\section*{Correlation and the electrostatic energy of a CO-type model dimer}

\textbf{Student.} Two identical polar molecules lie head to tail, and electron correlation reverses the dipole of each. The question is how their electrostatic energy responds when we (1) scale a weak correlation, (2) switch it on fully in one molecule and then in both, (3) shift the Hartree--Fock dipole through zero, (4) turn or move one molecule, and (5) give up the Hartree--Fock orbitals. Why should the first response be anything but linear?

\textbf{Lecturer.} Set up the expansion first. Each monomer $X=A,B$ has fixed nuclei and the Hamiltonian $F_X+W_X$. Here $F_X$ is the Fock operator summed over the electrons, with a nondegenerate closed-shell determinant as its ground state, and $W_X$ is the remainder, which produces correlation. The operator $V$ contains all Coulomb interactions between the charges of $A$ and those of $B$. We assign each electron to one monomer and leave out exchange between monomers. With one parameter for each perturbation, the Hamiltonian and the Taylor series of its ground-state energy are
\begin{equation}
H=F_A+F_B+\zeta V+\lambda_AW_A+\lambda_BW_B,\qquad
E=\sum_{n,i,j\ge0}\zeta^n\lambda_A^i\lambda_B^j\,E^{(nij)} .
\end{equation}
The Fock operators stay fixed while the parameters vary, and the full Hamiltonian has all three parameters equal to 1. The electrostatic energy $E_{\mathrm{elst}}(\lambda_A,\lambda_B)$ is the coefficient of the first power of $\zeta$, and a negative value is called attractive.

At $\zeta=0$ the ground state is a product of monomer states, and $E_{\mathrm{elst}}$ is the expectation value of $V$ in that product. It is therefore the Coulomb energy of two charge densities, each depending on its own $\lambda$. Write $\rho_X=\sum_i\lambda_X^i\rho_X^{(i)}$, count the nuclei in $\rho_X^{(0)}$, and compare powers. In SI units,
\begin{equation}\label{eq:coulomb}
E_{\mathrm{elst}}^{(1ij)}=\frac{1}{4\pi\varepsilon_0}\iint
\frac{\rho_A^{(i)}(\mathbf r)\,\rho_B^{(j)}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}

\textbf{Student.} That includes a term with $i=1$, and $W_A$ changes the wave function at first order. How can the density stay put?

\textbf{Lecturer.} For one monomer, let $|k\rangle$ be the determinants that diagonalise $F$, with eigenvalues $f_k$ and ground state $|0\rangle$. First-order perturbation theory gives
\begin{equation}\label{eq:rho1}
\rho^{(1)}(\mathbf r)=-2\,\mathrm{Re}\sum_{k\ne0}
\frac{\langle0|\hat\rho(\mathbf r)|k\rangle\langle k|W|0\rangle}{f_k-f_0}.
\end{equation}
The density is a one-electron operator, so the first factor vanishes unless $|k\rangle$ is singly excited. For a single excitation, Brillouin's theorem gives $\langle k|F+W|0\rangle=0$, while $\langle k|F|0\rangle=0$ by orthogonality, so the second factor vanishes. Hence $\rho^{(1)}=0$, and every term of Eq.~\eqref{eq:coulomb} with $i=1$ or $j=1$ is zero. Let $E_{\mathrm{elst}}^{(1l)}$ be the sum of the terms with $i+j=l$. Then
\begin{equation}\label{eq:result}
E_{\mathrm{elst}}^{(110)}=E_{\mathrm{elst}}^{(101)}=E_{\mathrm{elst}}^{(111)}=0,\qquad
E_{\mathrm{elst}}^{(12)}=E_{\mathrm{elst}}^{(120)}+E_{\mathrm{elst}}^{(102)},
\end{equation}
and correlation first enters at second order.

\subsection*{A molecule whose dipole reverses}

\textbf{Student.} A vanishing first order fixes no sign. What decides the sign of the second?

\textbf{Lecturer.} For that we need a molecule. Take a model whose parameters are all assumed, so that the results are the model's and not those of real carbon monoxide. Two electrons occupy two orthonormal site orbitals, labelled C and O, a distance $d$ apart. The hopping element is $-t$, the O level lies $\Delta$ below the C level, and two electrons on one site repel with energy $U$; the quantities $t$, $\Delta$ and $U$ are positive. Let $D=(n_{\mathrm O}-n_{\mathrm C})/2$, with $n$ the site occupations. In the singlet states with $D=1,0,-1$, and with the energy zero midway between the levels,
\begin{equation}
F+W=T-\Delta D+UD^2,\qquad
T=-\sqrt2\,t\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix}.
\end{equation}
The cores carry charges $(1-b)e$ on C and $(1+b)e$ on O, where $e$ is the elementary charge. The net charge on O is then $eQ$ with $Q=b-\langle D\rangle$, and C carries the opposite charge. The dipole component from C to O is $edQ$.

A doubly occupied orbital with amplitudes $\sqrt{(1+x)/2}$ on O and $\sqrt{(1-x)/2}$ on C has $\langle D\rangle=x$. Its energy is $-2ts-\Delta x+U(1+x^2)/2$, where $s=\sqrt{1-x^2}$. The minimum, with $0<x<1$, satisfies
\begin{equation}\label{eq:hf}
\Delta=(U+g)x,\qquad g=\frac{2t}{s}.
\end{equation}
The mean field is $UxD$ up to a constant, so $F=T-gxD$ and $W=U(D^2-xD)$. The eigenvalues of $F$ are $-g$, $0$ and $g$, belonging to the reference $|0\rangle$, the singlet single excitation $|1\rangle$ and the double excitation $|2\rangle$. In this basis
\begin{equation}\label{eq:matrices}
D=\begin{pmatrix}x&s/\sqrt2&0\\ s/\sqrt2&0&s/\sqrt2\\0&s/\sqrt2&-x\end{pmatrix},\qquad
W=U\begin{pmatrix}s^2/2&0&s^2/2\\0&s^2&-\sqrt2\,xs\\ s^2/2&-\sqrt2\,xs&2x^2+s^2/2\end{pmatrix}.
\end{equation}
The zero in $\langle1|W|0\rangle$ is Brillouin's theorem.

\textbf{Student.} Then how does the single excitation get into the wave function?

\textbf{Lecturer.} It enters through the double excitation, one order later. Write the ground state of $F+\lambda W$ as $|0\rangle+c_1|1\rangle+c_2|2\rangle$ and put $\eta=\lambda U/g$. The Rayleigh--Schr\"odinger recursion with Eq.~\eqref{eq:matrices} gives
\begin{equation}
\begin{aligned}
c_2&=-\tfrac14s^2\eta+\tfrac14x^2s^2\eta^2+O(\eta^3),\\
c_1&=-\tfrac{\sqrt2}{4}xs^3\eta^2+\tfrac{\sqrt2}{8}xs^3(1+x^2)\eta^3+O(\eta^4),\\
\langle D\rangle-x&=\frac{\sqrt2\,(1+c_2)\,s\,c_1-xc_1^2-2xc_2^2}{1+c_1^2+c_2^2}.
\end{aligned}
\end{equation}
Collecting powers in $Q(\lambda)=\sum_i\lambda^iQ^{(i)}$, we find $Q^{(0)}=b-x$, $Q^{(1)}=0$ and
\begin{equation}\label{eq:q}
Q^{(2)}=\frac58\,xs^4\left(\frac Ug\right)^2,\qquad
Q^{(3)}=-\frac38\,xs^4(1+x^2)\left(\frac Ug\right)^3 .
\end{equation}
Since $Q^{(2)}>0$, the leading effect of correlation is to move electrons from O back to C.

Now place two molecules on one line in the order C--O, C--O, with their centres a distance $R>d$ apart, and treat the site charges as points. The four pair interactions give
\begin{equation}\label{eq:K}
K=\frac{e^2}{4\pi\varepsilon_0}\left(\frac2R-\frac1{R-d}-\frac1{R+d}\right)
=-\frac{e^2}{4\pi\varepsilon_0}\,\frac{2d^2}{R(R^2-d^2)}<0,
\end{equation}
\begin{equation}\label{eq:product}
E_{\mathrm{elst}}=K\,Q(\lambda_A)\,Q(\lambda_B),\qquad
E_{\mathrm{elst}}^{(1ij)}=K\,Q^{(i)}Q^{(j)} .
\end{equation}
Each prediction can be checked by diagonalising the $3\times3$ matrix $F+\lambda W$ and inserting its $Q(\lambda)$ in this product.

Assume $t=3$~eV, $U=3$~eV, $\Delta=3$~eV, $b=0.31$ and $d=1.1$~\AA, and take $R=4$~\AA. Equation~\eqref{eq:hf} gives $x=0.3213$ and $g=6.34$~eV, so that
\begin{equation}
Q^{(0)}=-0.0113,\qquad Q^{(2)}=0.0362,\qquad Q^{(3)}=-0.0113.
\end{equation}
The Hartree--Fock dipole is $-0.0599$~debye, and diagonalisation at $\lambda=1$ gives $0.0811$~debye, so correlation reverses it. With $K=-0.589$~eV, the Hartree--Fock electrostatic energy is $E_{\mathrm{elst}}^{(10)}=-0.0757$~meV.

\subsection*{Change 1: scale a weak correlation}

\textbf{Student.} Put $\lambda_A=\lambda_B=\lambda$, close to zero. If I reverse the sign of $\lambda$, shouldn't the energy shift reverse too?

\textbf{Lecturer.} By Eq.~\eqref{eq:result} the leading shift is $\lambda^2E_{\mathrm{elst}}^{(12)}$, so halving $\lambda$ quarters it and reversing $\lambda$ leaves it unchanged. Because $Q^{(2)}$ opposes $Q^{(0)}$, both dipoles shrink and the attraction weakens, which makes the shift positive. Its coefficient is $E_{\mathrm{elst}}^{(12)}=2Q^{(0)}Q^{(2)}K=0.484$~meV. The shifts from $E_{\mathrm{elst}}^{(10)}$ are:

\begin{center}
\begin{tabular}{ccc}
$\lambda$ & $\lambda^2E_{\mathrm{elst}}^{(12)}$ (meV) & diagonalisation (meV)\\ \hline
$0.1$ & $0.00484$ & $0.00461$\\
$0.05$ & $0.00121$ & $0.00119$\\
$-0.1$ & $0.00484$ & $0.00491$
\end{tabular}
\end{center}

\textbf{Student.} The first and last rows differ under diagonalisation. Isn't that a linear term after all?

\textbf{Lecturer.} The odd part starts at $\lambda^3$, with the coefficient $E_{\mathrm{elst}}^{(13)}=2Q^{(0)}Q^{(3)}K=-0.152$~meV. Half the difference between those rows, divided by $\lambda^3$ of the first row, is $-0.147$~meV, so the cubic term accounts for the sign and most of the size of that difference.

\subsection*{Change 2: correlate one molecule, then both}

\textbf{Student.} At $\lambda=1$ the dipole has reversed. Does the attraction become a repulsion?

\textbf{Lecturer.} That depends on how many dipoles reverse. Keep each $Q$ through second order and define $r=Q^{(2)}/Q^{(0)}$, which here is $-3.19$. Correlating $A$ alone multiplies the energy by $1+r<0$, so we predict repulsion. Correlating both multiplies it by $(1+r)^2$, so we predict attraction, and since $r<-2$ it should be stronger than the Hartree--Fock attraction.

\textbf{Student.} But your own Eq.~\eqref{eq:result} gives, for two correlated molecules,
\begin{equation}
E_{\mathrm{elst}}^{(10)}+E_{\mathrm{elst}}^{(12)}=(1+2r)\,E_{\mathrm{elst}}^{(10)}=0.408~\mathrm{meV},
\end{equation}
which is repulsive. Which sign am I to believe?

\textbf{Lecturer.} Equation~\eqref{eq:product} settles it, because $KQ(\lambda)^2$ cannot be positive. The sum through total order two has the wrong sign whenever $r<-1/2$, and a dipole reversal at second order means $r<-1$. That sum couples each density correction to the partner's Hartree--Fock density, but it omits the interaction of the two corrections,
\begin{equation}
E_{\mathrm{elst}}^{(122)}=K\bigl(Q^{(2)}\bigr)^2=r^2E_{\mathrm{elst}}^{(10)}=-0.772~\mathrm{meV}.
\end{equation}
This term completes the square. It is of total order four, yet it exceeds $E_{\mathrm{elst}}^{(12)}$ in magnitude because $|r|>2$. Truncating each $Q$ first and multiplying afterwards gives these values of $E_{\mathrm{elst}}$, in meV:

\begin{center}
\begin{tabular}{cccc}
$(\lambda_A,\lambda_B)$ & through $Q^{(2)}$ & through $Q^{(3)}$ & diagonalisation\\ \hline
$(1,0)$ & $0.166$ & $0.0903$ & $0.102$\\
$(1,1)$ & $-0.364$ & $-0.108$ & $-0.139$
\end{tabular}
\end{center}

Both predictions hold. In each row the second-order density overestimates the magnitude, $Q^{(3)}$ reduces it, and the diagonalised value lies between the two truncations.

The correlation strength $\lambda=\lambda_A=\lambda_B$ runs from 0 to 1 in the plot of $E_{\mathrm{elst}}$, with $b=0.31$, $R=4$~\AA\ and the other parameters unchanged. The diagonalised energy and both truncated products rise to zero where their dipoles reverse, and then fall again as the attraction returns. The sum through total order two, $E_{\mathrm{elst}}^{(10)}+\lambda^2E_{\mathrm{elst}}^{(12)}$, follows them at small $\lambda$, but it crosses zero at $\lambda=0.40$ and has the wrong sign from there on.

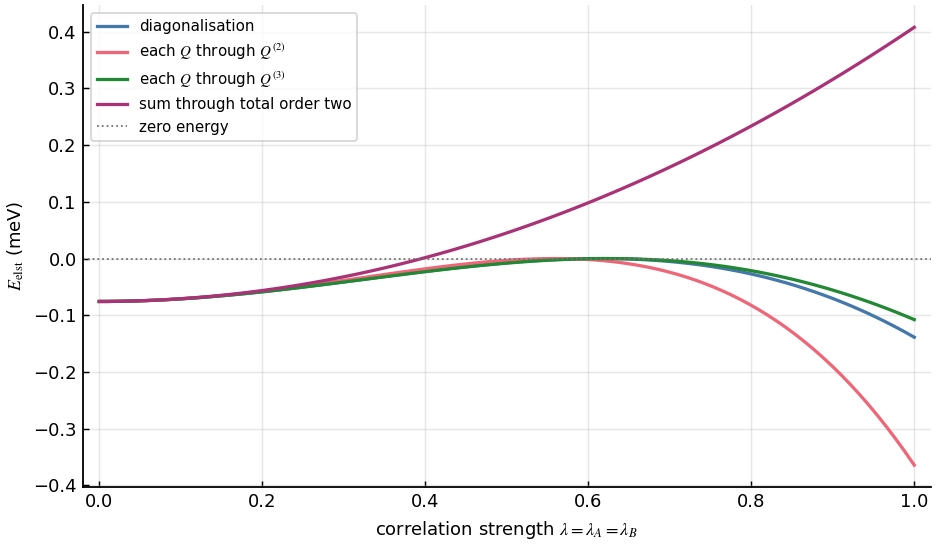

\subsection*{Change 3: shift the Hartree--Fock dipole through zero}

\textbf{Student.} Raise the core asymmetry $b$ at fixed $t$, $U$ and $\Delta$. The electronic wave function stays the same, so why should the correlation correction change?

\textbf{Lecturer.} The density correction stays the same, but the density it interacts with does not. In $E_{\mathrm{elst}}^{(12)}=2(b-x)Q^{(2)}K$ the dependence on $b$ is linear, with a zero at $b=x$. For $b>x$ correlation lengthens both dipoles, so the correction should turn attractive. At an assumed $b=0.4$ we get $E_{\mathrm{elst}}^{(12)}=-3.36$~meV. The shift on going from $\lambda=0$ to $\lambda=1$ in both molecules is $-2.67$~meV with each $Q$ kept through third order, and $-2.89$~meV by diagonalisation.

\textbf{Student.} At $b=x$ your correction vanishes. Does correlation then do nothing?

\textbf{Lecturer.} There it supplies the whole electrostatic energy. With $Q^{(0)}=Q^{(1)}=0$, every term with $i<2$ or $j<2$ vanishes, so the response starts as $\lambda^4E_{\mathrm{elst}}^{(122)}$ and is attractive. At $\lambda=1$, keeping each $Q$ through third order gives $-0.364$~meV, and diagonalisation gives $-0.419$~meV.

\subsection*{Change 4: turn or move one molecule}

\textbf{Student.} Return to $b=0.31$. Can't I repair the sum through order two by separating the molecules, so that the interaction is weaker?

\textbf{Lecturer.} In this model the geometry enters through $K$ alone, so every $E_{\mathrm{elst}}^{(1ij)}$ is multiplied by the same factor. Turning $B$ end for end exchanges its two charges and gives the factor $-1$. Doubling the distance gives, by Eq.~\eqref{eq:K},
\begin{equation}
\frac{K(2R)}{K(R)}=\frac{R^2-d^2}{2(4R^2-d^2)}=0.118,
\end{equation}
which is below $1/8$ and tends to $1/8$ as $d/R\to0$. Summing the four pair interactions anew gives $E_{\mathrm{elst}}^{(12)}=-0.484$~meV for the turned molecule and $0.0569$~meV at the doubled distance. The ratio $E_{\mathrm{elst}}^{(12)}/E_{\mathrm{elst}}^{(10)}=2r$ is the same in all three arrangements, so the truncated sum has the wrong sign in each.

\subsection*{Change 5: give up the Hartree--Fock orbitals}

\textbf{Student.} The split into $F$ and $W$ was our choice. What if I take $F'=T-\Delta D$ and $W'=UD^2$? Doesn't the first order vanish just the same?

\textbf{Lecturer.} Your orbitals do not satisfy Eq.~\eqref{eq:hf}, so Brillouin's theorem no longer applies. They ignore the repulsion and put more electron density on O than the Hartree--Fock orbitals do, which makes $Q'^{(0)}$ more negative. Switching on $W'$ pushes electrons back, so we predict a linear response that weakens the attraction.

The matrix of $D$ keeps its form in Eq.~\eqref{eq:matrices}, now with $g'=\sqrt{4t^2+\Delta^2}$, $x'=\Delta/g'$ and $s'=2t/g'$. Squaring it gives $\langle1|W'|0\rangle=Ux's'/\sqrt2$, and the perturbation formula \eqref{eq:rho1} yields
\begin{equation}
Q'^{(1)}=\frac{Ux's'^2}{g'},\qquad
E_{\mathrm{elst}}'^{(11)}=2(b-x')\,Q'^{(1)}K .
\end{equation}
Here $x'=0.447$, $Q'^{(1)}=0.160$ and $E_{\mathrm{elst}}'^{(11)}=25.9$~meV, positive as predicted. Diagonalising $F'+\lambda W'$ for both molecules gives a slope of $25.9$~meV for $E_{\mathrm{elst}}$ at $\lambda=0$.

\textbf{Student.} Then have I changed the electrostatic energy by choosing different orbitals?

\textbf{Lecturer.} You have changed its series. Since $F'+W'=F+W$, both paths reach the same monomer ground state at $\lambda=1$, and both end at $E_{\mathrm{elst}}=-0.139$~meV. Your path starts from $-11.1$~meV with a nonzero slope, while the Hartree--Fock path starts from $-0.0757$~meV with zero slope, because its first-order density correction vanishes.